Incomplete ionisation of donors in a two-dimensional channel: the assumption of nondegeneracy

1. Statement

A two-dimensional channel contains uncompensated donors of sheet density Nd, whose level lies an energy Ed > 0 below the conduction-band edge. If the electrons in the band are nondegenerate, which means that their occupation numbers are given the Boltzmann form, their sheet density at temperature T is

n₀ = (K/2)[√(1 + 4Nd/K) − 1],   (1)

with

K = (Nc/g) exp(−Ed/kT),   Nc = gs gv m kT/(2πħ²).   (2)

Here k is Boltzmann's constant, m is the effective mass, gs and gv are the spin and valley degeneracies of the band, and g is the degeneracy of the occupied donor level.

Let n be the density obtained when the band is filled according to Fermi–Dirac statistics and the other premises, P1 to P4 of section 2, are kept. Define three pure numbers from the nondegenerate solution:

ε = n₀/Nc,   f = n₀/Nd,   s = (1 − f)/(2 − f).   (3)

The number ε measures the filling of the band, and f is the ionised fraction of the donors. Since 0 < f < 1, the factor s lies between 0 and 1/2. The following four statements hold.

(a) The density n is the single root between 0 and Nd of

n² φ(n/Nc) = K(Nd − n),   φ(x) = [exp(x) − 1]/x.   (4)

The assumption of nondegeneracy amounts to replacing φ by 1.

(b) The first correction lowers the electron density. At fixed f,

(n − n₀)/n₀ = −sε/2 + O(ε²).   (5)

The Fermi level rises relative to the band edge by

δEF = kT ε/[2(2 − f)] + O(ε²).   (6)

(c) For every positive ε, small or not,

0 < 1/n − 1/n₀ < 1/(4Nc),   that is,   0 < 1 − n/n₀ < ε/(4 + ε).   (7)

(d) Take a model of a Re-doped MoS₂ channel with the given values Nd = 10¹² cm⁻², Ed = 0.2 eV and T = 300 K. Its assumed parameters are a mass m of 0.5 free-electron masses and the degeneracies gs = 2, gv = 2 and g = 2. In this model n₀ = 4.74 × 10¹⁰ cm⁻², and the first correction lowers the density by 0.107 %. With Nd and Ed held fixed, the reduction stays below 0.50 % to two figures at every temperature.

2. Premises

P1. The channel is uniform and in thermal equilibrium at temperature T. Band and donors share one Fermi level EF.

P2. The conduction band is a single two-dimensional, isotropic, parabolic band with edge Ec, mass m and degeneracy gs gv. Its electrons do not interact, and m does not depend on density or temperature.

P3. The donors are identical and independent of each other. Each is either empty and singly positive, which counts as one state, or neutral, with one electron in one of g states of energy Ec − Ed. The energy Ed does not depend on n, Nd or T.

P4. The electrons in the band balance the charge of the ionised donors. There are no acceptors, holes or traps, and no charge is induced by a gate.

P5. The band electrons are nondegenerate.

Equation (1) rests on P1 to P5. Equations (4) to (7) rest on P1 to P4. All densities are numbers per unit area. The reduced Fermi level is η = (EF − Ec)/kT, which is negative when EF lies below the band edge. A subscript 0 marks a quantity calculated with P5.

3. Where nondegeneracy enters

The derivation has three steps: the occupation of the donors, the balance of charge, and the filling of the band.

The donors. By P3 the grand partition function of one donor is 1 + g exp(η + Ed/kT). The first term belongs to the empty donor and the second to its g neutral states. The probability that the donor is ionised is the first term divided by the sum. By (2), g exp(Ed/kT) = Nc/K, so the density of ionised donors is

Nd⁺ = Nd/[1 + (Nc/K) exp(η)].   (8)

This step puts no condition on the position of EF relative to the donor level or to the band edge.

The balance of charge. By P4, n = Nd⁺. Multiplying (8) by its denominator and rearranging gives

n Nc exp(η) = K(Nd − n).   (9)

P5 has not been used so far. To close (9), exp(η) has to be expressed through n.

The band. For each spin and valley there are 1/(2π)² states per unit area of the channel and per unit area of the wave-vector plane. The states with energies below E fill a disc of radius q, where q² = 2m(E − Ec)/ħ². Their number per unit area is gs gv q²/(4π), and its derivative with respect to E is the constant density of states

D = gs gv m/(2πħ²),   so that   Nc = D kT.

With t = (E − Ec)/kT, the Fermi–Dirac distribution gives

n = Nc ∫ dt/[1 + exp(t − η)] = Nc ln[1 + exp(η)],   (10)

where t runs from 0 to ∞ and the antiderivative is −ln[1 + exp(η − t)].

P5 enters at this point. It replaces the integrand of (10) by exp(η − t), whose integral is exp(η), and so gives

n₀ = Nc exp(η₀).   (11)

Inserting (11) in (9) yields the law of mass action

n₀² = K(Nd − n₀),   (12)

and the positive root of this quadratic equation is (1). As its left side is positive, n₀ < Nd, which confirms that 0 < f < 1.

Without P5, equation (10) can still be inverted in closed form. With x = n/Nc,

exp(η) = exp(x) − 1,   or   Nc exp(η) = n φ(x).   (13)

Inserting (13) in (9) gives (4). The function φ has the power series

φ(x) = Σ xʲ/(j + 1)! = 1 + x/2 + x²/6 + …,   (14)

summed over j = 0, 1, 2, …. All its coefficients are positive, so for x > 0 it exceeds 1 and increases with x. The left side of (4) therefore rises from zero as n goes from 0 to Nd, while the right side falls to zero, and the two sides meet once. Setting φ = 1 turns (4) into (12). This proves (a).

The argument of φ has a direct meaning. By (13), a state at the band edge is occupied with probability 1/[1 + exp(−η)] = 1 − exp(−x), which equals x to first order. The expansion parameter ε is thus, to first order, the occupation of the lowest state in the band.

4. The first correction to the density

Put y = n/n₀, so that x = εy. From (12) and the definition of f,

K = n₀²/(Nd − n₀) = n₀ f/(1 − f),   Nd − n = n₀(1 − fy)/f.

Substituting both in (4) and multiplying by (1 − f)/n₀² gives

(1 − f) y² φ(εy) = 1 − fy.   (15)

All the parameters of the problem have been collected in ε and f. At ε = 0 the solution is y = 1. At that point the derivative of the left side minus the right side with respect to y is 2(1 − f) + f = 2 − f, which is not zero. Both sides are analytic in y and ε, so by the implicit function theorem y has a convergent power series in ε near ε = 0:

y = 1 + a₁ε + a₂ε² + O(ε³).

By (14),

y² φ(εy) = y² + εy³/2 + ε²y⁴/6 + O(ε³),

and inserting the series for y turns this into

1 + (2a₁ + 1/2)ε + (2a₂ + a₁² + 3a₁/2 + 1/6)ε² + O(ε³).

The terms of first order in (15) require

(1 − f)(2a₁ + 1/2) = −f a₁.

Hence (2 − f)a₁ = −(1 − f)/2, or a₁ = −s/2. This proves (5). In terms of densities the correction reads

n − n₀ = −[n₀²/(2Nc)] (Nd − n₀)/(2Nd − n₀) + higher orders.   (16)

The terms of second order require

(1 − f)(2a₂ + a₁² + 3a₁/2 + 1/6) = −f a₂,

so that a₂ = −s(a₁² + 3a₁/2 + 1/6). With a₁ = −s/2 the expansion becomes

n/n₀ = 1 − sε/2 + s(9s − 3s² − 2)ε²/12 + O(ε³).   (17)

Two limits follow from the form of s. When few donors are ionised, f → 0 and s → 1/2, and the first correction tends to −ε/4. When nearly all are ionised, s approaches 1 − f and the first correction tends to zero with the neutral fraction. In that limit the balance of charge holds n at Nd, whatever the statistics of the band.

5. The Fermi level and the apparent donor energy

The shift of the Fermi level follows from linearising the band and the donors separately. For η < 0 the logarithm in (10) has the expansion

n/Nc = exp(η) − exp(2η)/2 + ….

If η were held at η₀, where exp(η₀) = ε, the band would contain fewer electrons than n₀ by the fraction ε/2, while the density of ionised donors would be unchanged. The Fermi level has to move to restore the balance. Put η = η₀ + δη. To first order the band then gives

(n − n₀)/n₀ = δη − ε/2.   (18)

From (8), the derivative of ln Nd⁺ with respect to η is −(1 − Nd⁺/Nd), which equals −(1 − f) at η₀. The donors therefore give

(Nd⁺ − n₀)/n₀ = −(1 − f) δη.   (19)

By P4 the left sides of (18) and (19) are equal, so

δη = ε/[2(2 − f)].

Multiplying by kT proves (6). Inserting δη in (19) returns −sε/2, in agreement with section 4.

This route explains the factor s. The rise of the Fermi level adds electrons to the band and at the same time neutralises donors. Of the deficit ε/2 that would arise at a fixed Fermi level, the first effect makes up the share 1 − s. The remaining share s, which is less than half, appears as a loss of free electrons.

The correction can also be expressed as an energy. Equation (4) has the form of (12) with K replaced by K/φ(x). Suppose that n, Nd and T are known and that (1) and (2) are solved for the donor energy. By (2), the value obtained is

Ed(app) = Ed + kT ln φ(x) = Ed + kT ε/2 + O(ε²).   (20)

Since φ > 1, the nondegenerate formula overestimates the donor energy that belongs to a given electron density.

6. A bound for any filling of the band

Statement (c) is proved in three steps.

First, y < 1. Write (15) as (1 − f) y² φ(εy) + fy = 1. The left side increases with y. At y = 1 it equals (1 − f)φ(ε) + f, which exceeds 1. The root therefore lies below 1, and n < n₀. It follows that 1 − fy > 1 − f, and (15) then gives

y² φ(x) > 1.   (21)

Second, φ is bounded by a rational function. For 0 < x < 4 the binomial series gives

(1 − x/4)⁻² = Σ (j + 1) xʲ/4ʲ.

The ratio of its coefficient of xʲ to the corresponding coefficient in (14) is

r(j) = (j + 1)(j + 1)!/4ʲ.

Here r(0) = 1, and

r(j + 1)/r(j) = (j + 2)²/[4(j + 1)] = 1 + j²/[4(j + 1)].

Thus r(1) = 1 and r(j) > 1 for all j ≥ 2. Comparing the two series term by term gives

φ(x) < (1 − x/4)⁻²   for 0 < x < 4.   (22)

Third, (21) and (22) together give y > 1 − x/4 for x < 4. For x ≥ 4 the same inequality holds because y is positive. In terms of densities it reads

n/n₀ > 1 − n/(4Nc).

Division by n gives 1/n − 1/n₀ < 1/(4Nc). With x = εy the inequality also reads y > 1/(1 + ε/4), or 1 − y < ε/(4 + ε). Together with y < 1, this proves (7).

The constant 1/4 cannot be replaced by a smaller one. By (17), the quantity Nc(1/n − 1/n₀) = (1/y − 1)/ε tends to s/2 as ε → 0, and s/2 comes arbitrarily close to 1/4 for small f.

The bound gives a test that needs nothing beyond the nondegenerate solution. Within P1 to P4, the relative reduction 1 − n/n₀ is smaller than a chosen tolerance τ, with 0 < τ < 1, whenever n₀/Nc ≤ 4τ/(1 − τ).

7. Size of the correction in the model of Re-doped MoS₂

The given and assumed values are those of statement (d). Since the mass and the degeneracies are assumed, the figures in this section and the next are those of the model.

At T = 300 K the thermal energy is kT = 25.9 meV, so Ed/kT = 7.74. The density of states is D = 4.18 × 10¹⁴ cm⁻² eV⁻¹. Equations (1) to (3) then give

Nc = 1.08 × 10¹³ cm⁻²,
K = 2.36 × 10⁹ cm⁻²,
n₀ = 4.7393 × 10¹⁰ cm⁻²,
f = 0.0474,
ε = 0.00439,
s = 0.488.

By (11) the Fermi level lies 140 meV below the band edge, which is 5.43 kT. It lies 59.7 meV above the donor level, and most donors are neutral. Their high occupation is contained in (8) and does not conflict with P5, which concerns the states of the band.

The first correction (5) is

−sε/2 = −0.1071 %,

which by (16) is a loss of 5.07 × 10⁷ electrons per cm². The term of second order in (17) is 1.31 × 10⁻⁶, or 0.12 % of the magnitude of the first, and has the opposite sign.

Solving the balance of (8) and (10) numerically, without any expansion, gives

n = 4.7342 × 10¹⁰ cm⁻²,   1 − n/n₀ = 0.1069 %.

The bound (7) is ε/(4 + ε) = 0.1096 %. It exceeds the actual reduction by less than a twentieth of that reduction, because ε is small and s is close to 1/2.

The ionised fraction of the donors changes from 4.739 % to 4.734 %. By (6) the Fermi level rises by 0.0291 meV. By (20) a donor energy inferred from n with the nondegenerate formula is too large by 0.0567 meV. Dropping P5 thus changes the electron density of the model by about one part in a thousand.

8. Dependence on the parameters and on temperature

Put ν = Nd/Nc and κ = K/Nc = exp(−Ed/kT)/g. Dividing (12) by Nc² gives

ε² = κ(ν − ε).   (23)

Hence ε < √(κν). As ε/(4 + ε) < ε/4, the bound (7) implies

1 − n/n₀ < (1/4) √[Nd/(g Nc)] exp(−Ed/2kT).   (24)

For the model the right side is 0.112 %. It depends on the assumed parameters through the factor (g gs gv m)^(−1/2). If their product were a quarter of the assumed value, the bound would double, to 0.225 %, and any larger product would give a lower bound on the right of (24) than that.

Differentiating (23) gives ∂ε/∂ν = κ/(2ε + κ) and ∂ε/∂κ = (ν − ε)/(2ε + κ). Both are positive, so denser or shallower donors raise ε. The table compares the case of section 7, in the first row, with four cases in which other values of Nd or Ed are assumed. The temperature, mass and degeneracies are unchanged, and P1 to P4 are imposed throughout. The last three columns give the reduction 1 − n/n₀ in per cent: to first order from (5), from the numerical root of (4), and as bounded by (7).

Nd (cm⁻²) | Ed (eV) | f | ε | first order | root | bound
10¹² | 0.2 | 0.0474 | 0.00439 | 0.107 | 0.107 | 0.110
10¹² | 0.1 | 0.284 | 0.0263 | 0.549 | 0.546 | 0.654
10¹² | 0.05 | 0.576 | 0.0533 | 0.794 | 0.791 | 1.31
10¹³ | 0.2 | 0.0152 | 0.0141 | 0.350 | 0.349 | 0.352
10¹³ | 0.05 | 0.243 | 0.225 | 4.85 | 4.62 | 5.33

In each row the first-order value differs from the root by less than a tenth of the latter. In the third row more than half of the donors are ionised and s has fallen to 0.298. The bound, which to first order corresponds to s = 1/2, is there 1.66 times the actual reduction.

To follow the temperature at fixed Nd and Ed, put u = Ed/kT and b = Nd/(D Ed). By P2 and P3, b does not depend on T. Then ν = bu and κ = exp(−u)/g, and (23) becomes

g exp(u) ε² + ε = bu.   (25)

The inequality ε < √(κν) = √[bu exp(−u)/g] shows that ε tends to zero both for u → ∞ and for u → 0. On cooling the electrons return to the donors faster than Nc falls. On heating Nc grows in proportion to T while n₀ cannot exceed Nd. The filling ε therefore has a maximum at some intermediate temperature.

Differentiating (25) with respect to u and setting dε/du = 0 gives g exp(u) ε² = b. Subtracting this from (25) gives ε = b(u − 1), which requires u > 1. Eliminating ε between the two relations leaves

g b (u − 1)² exp(u) = 1.

The left side increases from zero without limit for u > 1, so there is a single stationary point, and it is the maximum. With u = 1 + 2w the condition becomes w exp(w) = 1/[2√(e g b)], where e is the base of natural logarithms. In terms of the principal branch W of the Lambert function, defined by W(z) exp[W(z)] = z,

w = W(1/[2√(e g b)]),   ε(max) = 2bw,   kT(max) = Ed/(1 + 2w).   (26)

For the model of section 7, b = 0.0120 and w = 0.843. The filling is greatest at T(max) = 864 K, where ε(max) = 0.0202. Since ε/(4 + ε) increases with ε, the bound (7) gives, at every temperature and within P1 to P4,

1 − n/n₀ < ε(max)/[4 + ε(max)] = 0.502 %,

which completes the proof of (d).

The maximum found in (26) appears when the bound (7) is plotted against temperature, here together with the actual reduction from the root of (4), for the model of section 7 with Nd = 10¹² cm⁻² and Ed = 0.2 eV held fixed. At low temperature few donors are ionised, s is close to 1/2 and the two curves nearly coincide. On heating s falls, so the actual reduction peaks at a lower temperature than the bound and stays well below the 0.502 % that the bound reaches at 864 K.

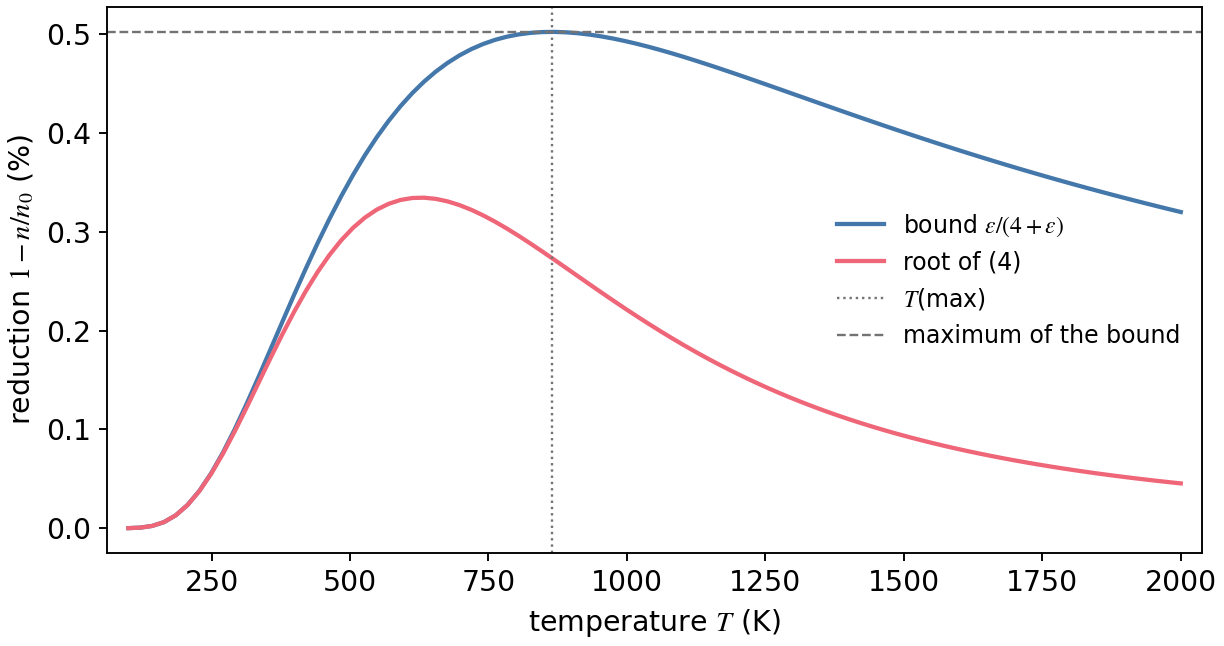

